# Composition from two lattice constants: the zero-field assumption

## Premises

A wurtzite Al$_x$Ga$_{1-x}$N film is pseudomorphic on thick, unstrained GaN. The $z$ axis runs along the crystal's $+c$ direction, from substrate to surface, and tension is positive. The measured lattice constants $a,c$ and the stress-free, zero-field values $a_0(x),c_0(x)$ define uniform strains

$$u_\parallel=\frac{a-a_0}{a_0},\qquad u_z=\frac{c-c_0}{c_0}.$$

The film is a linear piezoelectric. With a field $E$ along $z$, the normal stress and the electric displacement are

$$\sigma_{zz}=2C_{13}u_\parallel+C_{33}u_z-e_{33}E,$$

$$D=\epsilon_0\kappa E+P_{\rm sp}+2e_{31}u_\parallel+e_{33}u_z.$$

Here $C_{ij}$ are stiffnesses at constant field, $e_{ij}$ piezoelectric constants, $\kappa$ the relative permittivity at constant strain and $P_{\rm sp}$ the spontaneous polarisation.

## Where the assumption enters

The free surface requires $\sigma_{zz}=0$. With $\nu=2C_{13}/C_{33}$,

$$F(x)\equiv\frac{c-c_0(x)}{c_0(x)}+\nu(x)\,\frac{a-a_0(x)}{a_0(x)}=\eta,\qquad \eta=\frac{e_{33}E}{C_{33}}.$$

**Assuming $E=0$** gives the composition equation $F=0$, or

$$C_{33}\,(c-c_0)\,a_0+2C_{13}\,(a-a_0)\,c_0=0.$$

With $a_0,c_0$ (Vegard's law) and $C_{13},C_{33}$ linear in $x$, this is a cubic. Call its root in $[0,1]$ the apparent composition $x_0$.

## Dropping it

Insert $u_z=-\nu u_\parallel+\eta$ into $D$:

$$D=P_0+\epsilon_0\kappa(1+K^2)E,$$

$$P_0=P_{\rm sp}+(2e_{31}-\nu e_{33})u_\parallel,\qquad K^2=\frac{e_{33}^2}{\epsilon_0\kappa C_{33}}.$$

Let the film contain no free charge. At the interface lies an electron sheet of charge $-qn_s$ per area, with $q$ the elementary charge. Below it the GaN is field-free, so there $D=P_{\rm GaN}$. Gauss's law gives $D=P_{\rm GaN}-qn_s$ in the film, hence

$$E=\frac{\Sigma-qn_s}{\epsilon_0\kappa(1+K^2)},\qquad \Sigma=P_{\rm GaN}-P_0.$$

The field vanishes when the electrons cancel the polarisation charge $\Sigma$.

The true composition obeys $F(x)=\eta$, the apparent one $F(x_0)=0$. Expanding about $x$ at fixed $a,c$ gives, to first order in $\eta$,

$$\boxed{x_0-x=-\frac{\eta}{F'}=-\frac{e_{33}\,(\Sigma-qn_s)}{\epsilon_0\kappa\,(1+K^2)\,C_{33}\,F'}}$$

where primes denote $d/dx$ and

$$F'=-\frac{c\,c_0'}{c_0^2}-\nu\,\frac{a\,a_0'}{a_0^2}+\nu'u_\parallel.$$

## Size of the correction

Take a model film with $x$ = 0.25 and $a=a_0(0)$. The compiled GaN values are $C_{33}$ = 398 GPa (Oses 2018) and the static permittivity along $c$, 10.4 (Ioffe Institute), assumed here to serve as the film's $\kappa$. The other parameters are assumed:

- At $x=0$: $a_0$ = 3.19 Å, $c_0$ = 5.19 Å, $C_{13}$ = 100 GPa.
- At $x=1$: $a_0$ = 3.11 Å, $c_0$ = 4.98 Å, $C_{13}$ = 110 GPa, $C_{33}$ = 380 GPa.
- For the film: $e_{33}$ = 1 C/m², $\Sigma/q$ = 1.4 × 10¹³ cm⁻², and $n_s$ = 10¹³ cm⁻² or zero (depleted).

Then $u_\parallel$ = 0.631 %, the zero-field $u_z$ is −0.329 %, and $K^2$ = 0.0276.

| | With electron gas | Depleted |
|---|---|---|
| $E$ (V/nm) | 0.0677 | 0.237 |
| $\eta$ | 1.72 × 10⁻⁴ | 6.02 × 10⁻⁴ |
| $F'$ | 0.0544 | 0.0545 |
| $x_0-x$, first order | −0.003161 | −0.01106 |
| $x_0-x$, from the cubic | −0.003162 | −0.01107 |

In this model the field lengthens $c$ and $F'>0$, so the zero-field equation underestimates the aluminium fraction. It returns 0.247 with the electron gas and 0.239 without, low by 1.3 % and 4.4 % of $x$. Depleting the gas lengthens $c$ by

$$\Delta c=\frac{c_0\,e_{33}\,qn_s}{\epsilon_0\kappa(1+K^2)C_{33}},$$

here 0.0022 Å, at unchanged composition.

The first-order result ties the error $x_0-x$ to the uncompensated charge $\Sigma-qn_s$, and the plot follows $x_0$ as $n_s$ varies in the model film, with $x$ = 0.25 and $\Sigma/q$ = 1.4 × 10¹³ cm⁻² held fixed. The apparent composition rises almost linearly from 0.239 in the depleted film and equals the true one only at $n_s=\Sigma/q$, where the field vanishes. The first-order formula and the root of the cubic are indistinguishable on this scale.

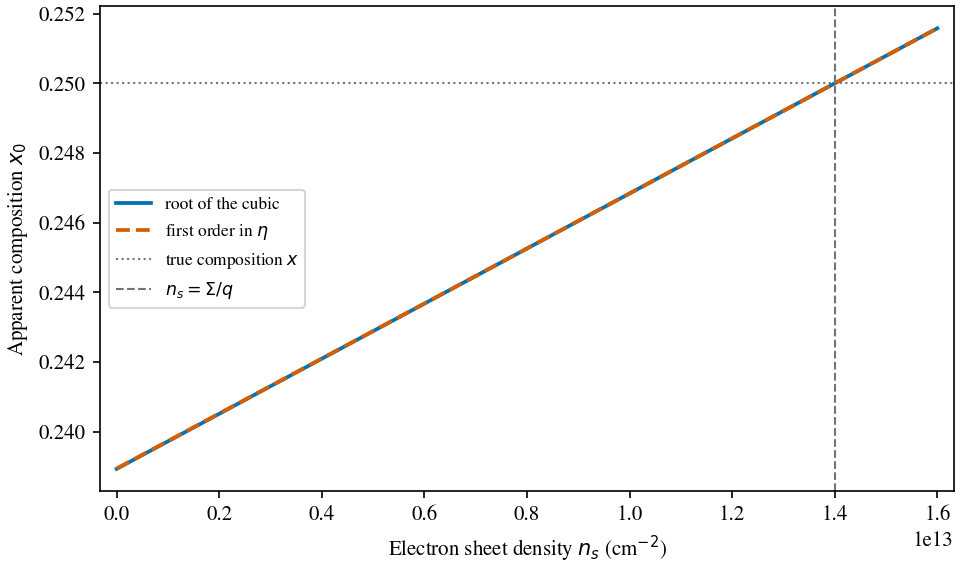

